# The ABCD propagator and the quasi-energies of a periodically driven oscillator

The system is one coordinate $x$ with momentum $p$ and the Hamiltonian

$$H(t)=\frac{p^2}{2m}+\frac{m}{2}\,w(t)\,x^2 ,\qquad m>0 .$$

The stiffness function $w(t)$ is real, bounded and piecewise continuous. It may take either sign. From Step 5 on it also has a period $T$.

**Goal.** You will derive the propagator $K$, including its phase, from the classical map followed over all times from 0 to $t$. You will then use it to find the quasi-energies when the classical motion over one period is stable.

**Conventions.** The evolution operator $U(t)$ runs from time 0 to time $t$ and acts as

$$(U\psi)(x_b)=\int K(x_b,x_a)\,\psi(x_a)\,dx_a .$$

$K$ is the limit of the time-sliced path integral in Step 3. Oscillating Gaussian integrals are limits of damped ones, and $\sqrt{i}=e^{i\pi/4}$. A dot is a time derivative.

## Step 1. The classical map

The equations $\dot x=p/m$ and $\dot p=-m\,w(t)\,x$ are linear, so the final point depends linearly on the initial one:

$$x_b=A x_a+B p_a,\qquad p_b=C x_a+D p_a .$$

At $t=0$ we have $A=D=1$ and $B=C=0$. Inserting the map into the equations of motion gives

$$\dot A=\frac{C}{m},\quad \dot B=\frac{D}{m},\quad \dot C=-mwA,\quad \dot D=-mwB .$$

**Predict.** What happens to $AD-BC$ as time passes?

Differentiate it:

$$\frac{d}{dt}(AD-BC)=\frac{CD}{m}-mwAB-\frac{DC}{m}+mwAB=0 .$$

Its initial value is 1, hence $AD-BC=1$ at every time.

This has a consequence for later. At a zero of $B$ we have $AD=1$, so $\dot B=D/m\neq0$. The zeros of $B(t)$ are therefore simple, and $B$ changes sign at each one. Since $\dot B(0)=1/m>0$, $B$ starts out positive. Let $\nu$ be the number of zeros of $B$ strictly between 0 and $t$. If $B(t)\neq0$, then

$$\operatorname{sgn}B(t)=(-1)^\nu .$$

## Step 2. The classical action

Take $B(t)\ne0$. Then the endpoints fix the path, because the map can be solved for the momenta:

$$p_a=\frac{x_b-Ax_a}{B},\qquad p_b=Cx_a+Dp_a=\frac{Dx_b-x_a}{B}.$$

The second formula uses $BC-AD=-1$.

**Predict.** The action is an integral over the path. Can it be found without knowing the path between its ends?

Integrate the kinetic term by parts:

$$S=\int_0^t\left(\frac m2\dot x^2-\frac m2wx^2\right)dt'
=\frac{x_bp_b-x_ap_a}{2}-\frac m2\int_0^t x(\ddot x+wx)\,dt' .$$

The last integral vanishes by the equation of motion. Insert the momenta:

$$S(x_b,x_a)=\frac{A x_a^2-2x_ax_b+D x_b^2}{2B}.$$

As a check on the signs, $\partial S/\partial x_b=p_b$ and $-\partial S/\partial x_a=p_a$.

## Step 3. Separate the fluctuations

Divide the time into $N$ slices of length $\delta=t/N$, with $x_0=x_a$, $x_N=x_b$ and $w_j=w(j\delta)$. The sliced path integral is

$$K=\lim_{N\to\infty}\left(\frac{m}{2\pi i\hbar\delta}\right)^{N/2}\int\prod_{j=1}^{N-1}dx_j\;e^{iS_N/\hbar},$$

$$S_N=\sum_{j=0}^{N-1}\frac{m(x_{j+1}-x_j)^2}{2\delta}-\sum_{j=1}^{N-1}\frac{m\delta}{2}w_jx_j^2 .$$

Write $x_j=\bar x_j+y_j$. Here $\bar x_j$ has the prescribed endpoints and makes $S_N$ stationary:

$$\bar x_{j+1}-2\bar x_j+\bar x_{j-1}=-\delta^2w_j\bar x_j .$$

**Predict.** Which terms survive when you expand $S_N$ in the $y_j$?

The linear terms cancel because $\bar x$ is stationary. Since $S_N$ is quadratic, nothing beyond second order appears. With $y_0=y_N=0$,

$$S_N=S_N(\bar x)+\frac{m}{2\delta}\,y^{\mathsf T}Qy .$$

$Q$ is a symmetric tridiagonal matrix of size $N-1$. Its diagonal entries are $2-\delta^2w_j$, and the entries next to the diagonal are $-1$.

The recursion for $\bar x_j$ is a convergent difference scheme for $\ddot x=-wx$, so $S_N(\bar x)\to S$. The endpoints enter through this factor alone. The rest is a number, the fluctuation integral.

## Step 4. The fluctuation determinant and its phase

Rotate the $y_j$ to the eigenvectors of $Q$. For a real eigenvalue $\lambda\neq0$,

$$\int dy\,e^{im\lambda y^2/(2\hbar\delta)}=\sqrt{\frac{2\pi\hbar\delta}{m|\lambda|}}\;e^{i(\pi/4)\operatorname{sgn}\lambda}.$$

Let $n_-$ eigenvalues be negative. The product of the phases is $e^{i\pi(N-1)/4}e^{-i\pi n_-/2}$. The $N$ factors in front of the path integral contribute $e^{-i\pi N/4}$. Together with the moduli this leaves

$$\sqrt{\frac{m}{2\pi\hbar\,\delta\,|\det Q|}}\;e^{-i\pi/4-i\pi n_-/2}.$$

We need two facts about $Q$: the limit of $\delta\det Q$ and the number $n_-$.

**The determinant.** Let $d_k$ be the determinant of the upper left $k\times k$ block, with $d_0=1$ and $d_{-1}=0$. Expansion along the last row gives

$$d_k=(2-\delta^2w_k)d_{k-1}-d_{k-2}.$$

**Predict.** Set $g_{k+1}=\delta d_k$. Which differential equation does this recursion become?

It reads $g_{k+1}-2g_k+g_{k-1}=-\delta^2w_kg_k$, with $g_0=0$ and $g_1=\delta$. This is the same difference scheme as before, now for

$$\ddot g=-w g,\qquad g(0)=0,\quad \dot g(0)=1 .$$

The function $mB(t)$ satisfies the same equation and has the same initial data, because $\dot B(0)=1/m$. Hence

$$\delta\det Q\;\longrightarrow\; mB(t).$$

**The negative eigenvalues.** By the Sturm sequence theorem, a symmetric tridiagonal matrix with nonzero off-diagonal entries and nonzero determinant has as many negative eigenvalues as there are sign changes in $d_0,d_1,\dots,d_{N-1}$, with zeros skipped. The $g_k$ and their difference quotients converge uniformly to $mB$ and its derivative, and the zeros of $B$ are simple. For large $N$ the sign changes therefore match the zeros of $B$ one to one, so $n_-=\nu$.

The propagator for $B\neq0$ is thus

$$\boxed{K(x_b,x_a)=\frac{e^{-i\pi/4-i\pi\nu/2}}{\sqrt{2\pi\hbar|B|}}\exp\left\{\frac{i}{2\hbar B}\left(Ax_a^2-2x_ax_b+Dx_b^2\right)\right\}}$$

Up to a sign this equals $(2\pi i\hbar B)^{-1/2}$ times the exponential. The count $\nu$ fixes that sign. The matrix $ABCD$ at the final time fixes $\nu$ up to an even number, through the sign of $B$. If two motions have the same final matrix but their counts $\nu$ differ by 2, their propagators differ by the factor $-1$.

## Step 5. A Gaussian that returns to itself

Let $w(t+T)=w(t)$ and let $A,B,C,D$ now denote the values at $t=T$. A quasi-energy $\varepsilon$ is defined by

$$U(T)\psi=e^{-i\varepsilon T/\hbar}\psi .$$

It is fixed modulo $\hbar\Omega$, where $\Omega=2\pi/T$. Assume the stability condition $|A+D|<2$. Then $B\neq0$: if $B$ were zero, $AD=1$ would force $|A+D|\geq2$.

Try the Gaussian

$$\psi_0(x)=e^{i\Gamma x^2/(2\hbar)},\qquad \operatorname{Im}\Gamma>0 .$$

**Predict.** A Gaussian kernel maps a Gaussian to a Gaussian. What is the new $\Gamma$?

The part of the exponent that contains $x_a$ is

$$\frac{i}{2\hbar}\left[\left(\frac AB+\Gamma\right)x_a^2-\frac{2x_ax_b}{B}\right].$$

Completing the square adds $-1/[B(A+B\Gamma)]$ to the coefficient $D/B$ of $x_b^2$. Using $AD-1=BC$,

$$\Gamma'=\frac DB-\frac{1}{B(A+B\Gamma)}=\frac{C+D\Gamma}{A+B\Gamma}.$$

The Gaussian reproduces its shape if $\Gamma'=\Gamma$, that is, if

$$B\Gamma^2+(A-D)\Gamma-C=0 .$$

The discriminant is $(A-D)^2+4BC=(A+D)^2-4$, which is negative under the stability condition. The two roots are complex conjugates. The one with positive imaginary part is

$$\Gamma=\frac{D-A}{2B}+\frac{i\sqrt{4-(A+D)^2}}{2|B|}.$$

This choice makes $\psi_0$ normalisable.

**The phase.** Let $\chi$ be the argument of $A/B+\Gamma$. It lies between 0 and $\pi$ because the imaginary part is positive. The integral over $x_a$ gives the factor

$$\sqrt{\frac{2\pi\hbar}{|A/B+\Gamma|}}\;e^{i\pi/4-i\chi/2}.$$

Multiply by the prefactor of $K$. The phases $\pm\pi/4$ cancel, and what remains is

$$|A+B\Gamma|^{-1/2}\,e^{-i\theta/2},\qquad \theta=\chi+\pi\nu .$$

**Predict.** Does the modulus differ from 1?

Insert the root $\Gamma$:

$$A+B\Gamma=\frac{A+D}{2}+i\operatorname{sgn}(B)\sqrt{1-\left(\frac{A+D}{2}\right)^2}.$$

The modulus is 1, as unitarity demands. The sign rule $\operatorname{sgn}B=(-1)^\nu$ shows that the argument is $\theta$, modulo $2\pi$:

$$A+B\Gamma=\operatorname{sgn}(B)\,e^{i\chi}=e^{i\pi\nu+i\chi}=e^{i\theta}.$$

Therefore

$$U(T)\psi_0=e^{-i\theta/2}\psi_0,\qquad \cos\theta=\frac{A+D}{2},$$

and, since $0<\chi<\pi$,

$$\theta=\pi\nu+\arccos\left[(-1)^\nu\,\frac{A+D}{2}\right].$$

## Step 6. The other states

**Predict.** An undriven oscillator has a raising operator. Which linear combination of $\hat x$ and $\hat p$ could take its place here?

First find how $U=U(T)$ moves $\hat x$ and $\hat p$. Differentiating the kernel gives

$$-i\hbar\frac{\partial K}{\partial x_b}=\frac{Dx_b-x_a}{B}K .$$

Solving for $x_aK$ yields $U\hat x=(D\hat x-B\hat p)U$. For $U\hat p$, integrate by parts on functions that are polynomials times $\psi_0$, for which the boundary terms vanish:

$$i\hbar\frac{\partial K}{\partial x_a}=\frac{x_b-Ax_a}{B}K .$$

Replace $x_aK$ by the previous result and use $1-AD=-BC$. This gives $U\hat p=(-C\hat x+A\hat p)U$.

Now define

$$a=\frac{\hat p-\Gamma\hat x}{\sqrt{2\hbar\operatorname{Im}\Gamma}},\qquad
a^\dagger=\frac{\hat p-\Gamma^*\hat x}{\sqrt{2\hbar\operatorname{Im}\Gamma}} .$$

From $[\hat x,\hat p]=i\hbar$ we get

$$[\hat p-\Gamma\hat x,\hat p-\Gamma^*\hat x]=i\hbar(\Gamma^*-\Gamma)=2\hbar\operatorname{Im}\Gamma ,$$

so $[a,a^\dagger]=1$. Also $a\psi_0=0$, because $\hat p\psi_0=\Gamma x\psi_0$.

Move $U$ through the raising operator:

$$U(\hat p-\Gamma^*\hat x)=\left[(A+B\Gamma^*)\hat p-(C+D\Gamma^*)\hat x\right]U .$$

$\Gamma^*$ is the other root of the same real quadratic equation, so $C+D\Gamma^*=\Gamma^*(A+B\Gamma^*)$. Moreover $A+B\Gamma^*=e^{-i\theta}$. Hence

$$U a^\dagger=e^{-i\theta}a^\dagger U .$$

Each application of $a^\dagger$ adds one factor $e^{-i\theta}$. With $\psi_n\propto(a^\dagger)^n\psi_0$,

$$U(T)\psi_n=e^{-i\theta(n+1/2)}\psi_n,\qquad n=0,1,2,\dots$$

Explicitly, with the Hermite polynomials $H_n$,

$$\psi_n(x)\propto H_n\left(x\sqrt{\operatorname{Im}\Gamma/\hbar}\right)e^{i\Gamma x^2/(2\hbar)} .$$

These are Hermite functions multiplied by the common phase factor $e^{i\operatorname{Re}\Gamma\,x^2/(2\hbar)}$. Hermite functions form a complete orthogonal set, and a common phase factor preserves this. The list of eigenstates is therefore complete:

$$\boxed{\varepsilon_n=\hbar\mu\left(n+\tfrac12\right)\ \text{modulo}\ \hbar\Omega,\qquad \mu=\frac{\theta}{T},\quad \cos(\mu T)=\frac{A+D}{2}}$$

The angle $\theta$ is the one from Step 5, with its zero count.

**Predict.** Suppose you took some other solution of the cosine equation. Would the quasi-energies survive?

Replace $\theta$ by $\theta+2\pi$. Then $\varepsilon_n$ moves by $\hbar\Omega(n+\tfrac12)$, which is $\hbar\Omega/2$ modulo $\hbar\Omega$. Every level is displaced by half a drive quantum. Replacing $\theta$ by $-\theta$ reverses the sign of every level. The sign of $B$ settles the second ambiguity and the count $\nu$ settles the first.

## Step 7. A driven optical phonon model for SiC

Represent one optical phonon in SiC by a single relative coordinate of a Si and a C atom. The coordinate is assumed to carry their reduced mass $m$, formed from 28.085 amu and 12.011 amu. The remaining parameters are also assumed: an undriven quantum $\hbar\omega_0$ of 100 meV, a drive quantum $\hbar\Omega$ of 125 meV and a modulation depth $\eta$ of 0.2. The results belong to this model.

The stiffness switches between two values:

$$w=\omega_1^2=\omega_0^2(1+\eta)\ \text{for}\ 0<t<\tfrac T2,\qquad
w=\omega_2^2=\omega_0^2(1-\eta)\ \text{for}\ \tfrac T2<t<T .$$

Set $\phi_k=\omega_kT/2$. For constant stiffness over half a period the classical map is

$$M_k=\begin{pmatrix}\cos\phi_k&\sin\phi_k/(m\omega_k)\\-m\omega_k\sin\phi_k&\cos\phi_k\end{pmatrix}.$$

**Predict.** In which order do the two matrices act?

The first half-period acts first, so it stands on the right: the full map is $M_2M_1$. Multiplication gives

$$A=\cos\phi_1\cos\phi_2-\frac{\omega_1}{\omega_2}\sin\phi_1\sin\phi_2,\qquad
D=\cos\phi_1\cos\phi_2-\frac{\omega_2}{\omega_1}\sin\phi_1\sin\phi_2,$$

$$B=\frac{\sin\phi_1\cos\phi_2}{m\omega_1}+\frac{\cos\phi_1\sin\phi_2}{m\omega_2}.$$

The period is 3.31 × 10⁻¹⁴ s. The phases are $\phi_1=$ 2.75 and $\phi_2=$ 2.25, and the half-trace $(A+D)/2$ is 0.279. The motion is stable.

**Count the zeros.** In the first half $B(t)=\sin(\omega_1t)/(m\omega_1)$, which stays positive because $\phi_1<\pi$. In the second half $B(t)$ is a sinusoid of angular frequency $\omega_2$. Its zeros are $\pi/\omega_2$ apart, which exceeds $T/2$ because $\phi_2<\pi$. At most one zero fits. Since $B(T)$ is negative, one zero does occur, so $\nu=1$.

The angle is then

$$\theta=\pi+\arccos\left[-\frac{A+D}{2}\right],$$

which equals 4.99 rad. The spacing $\hbar\mu$ is 99.4 meV, below the undriven quantum.

| $n$ | $\hbar\mu(n+\frac12)$ in meV | Reduced to the interval from 0 to $\hbar\Omega$, in meV |
|---|---|---|
| 0 | 49.7 | 49.7 |
| 1 | 149.1 | 24.1 |
| 2 | 248.4 | 123.4 |
| 3 | 347.8 | 97.8 |

Taking the principal value $\arccos[(A+D)/2]$ for $\theta$ would have put the $n=0$ level at 12.8 meV instead of 49.7 meV. The zero count removes this error.

Step 7 is illustrated here by the $n=0$ quasi-energy as a function of the drive quantum, with $\hbar\omega_0=$ 100 meV, $\eta=$ 0.2 and $\nu=1$ held fixed. With the zero count the level stays close to half the undriven quantum, whereas the principal value gives a level that lies too low and rises with the drive quantum.

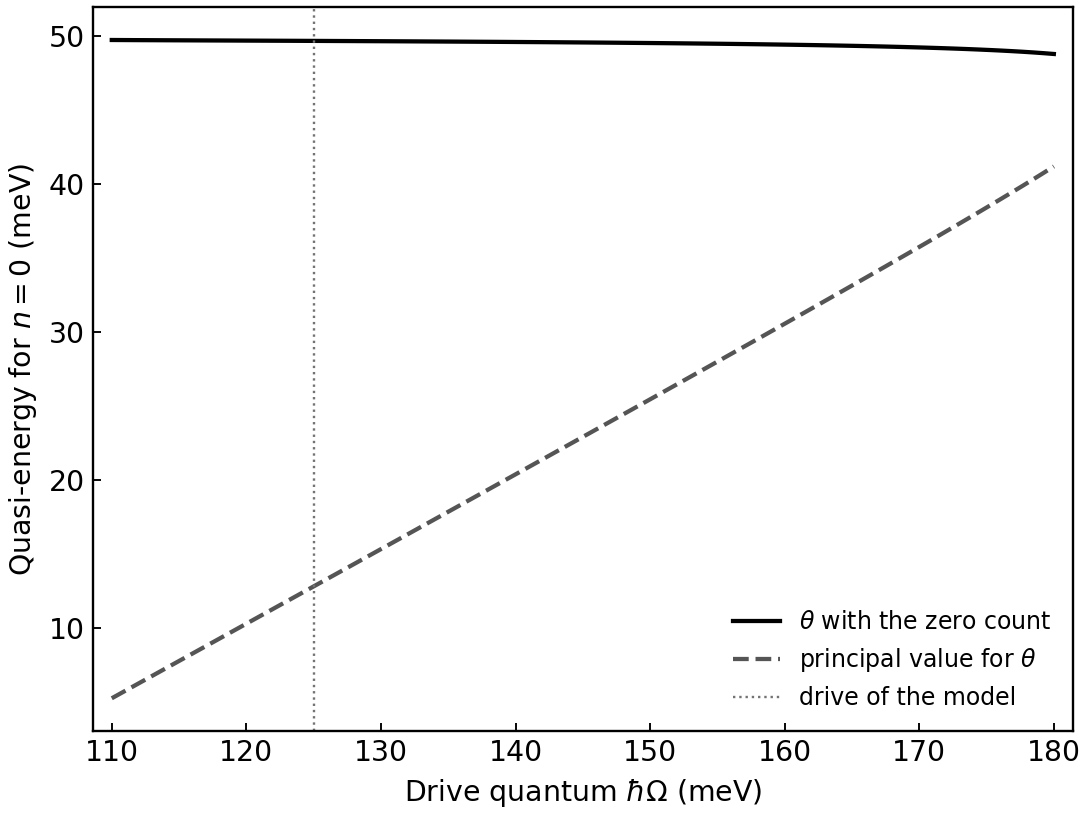

The mass cancels in $A+D$ and does not affect the quasi-energies. It does set the width of the states. Since $|\psi_0|^2\propto e^{-\operatorname{Im}\Gamma\,x^2/\hbar}$, the root-mean-square displacement at the start of each period is

$$\sigma=\sqrt{\frac{\hbar}{2\operatorname{Im}\Gamma}},\qquad \operatorname{Im}\Gamma=\frac{\sqrt{4-(A+D)^2}}{2|B|},$$

which is 0.0514 Å for the state $n=0$ of this model.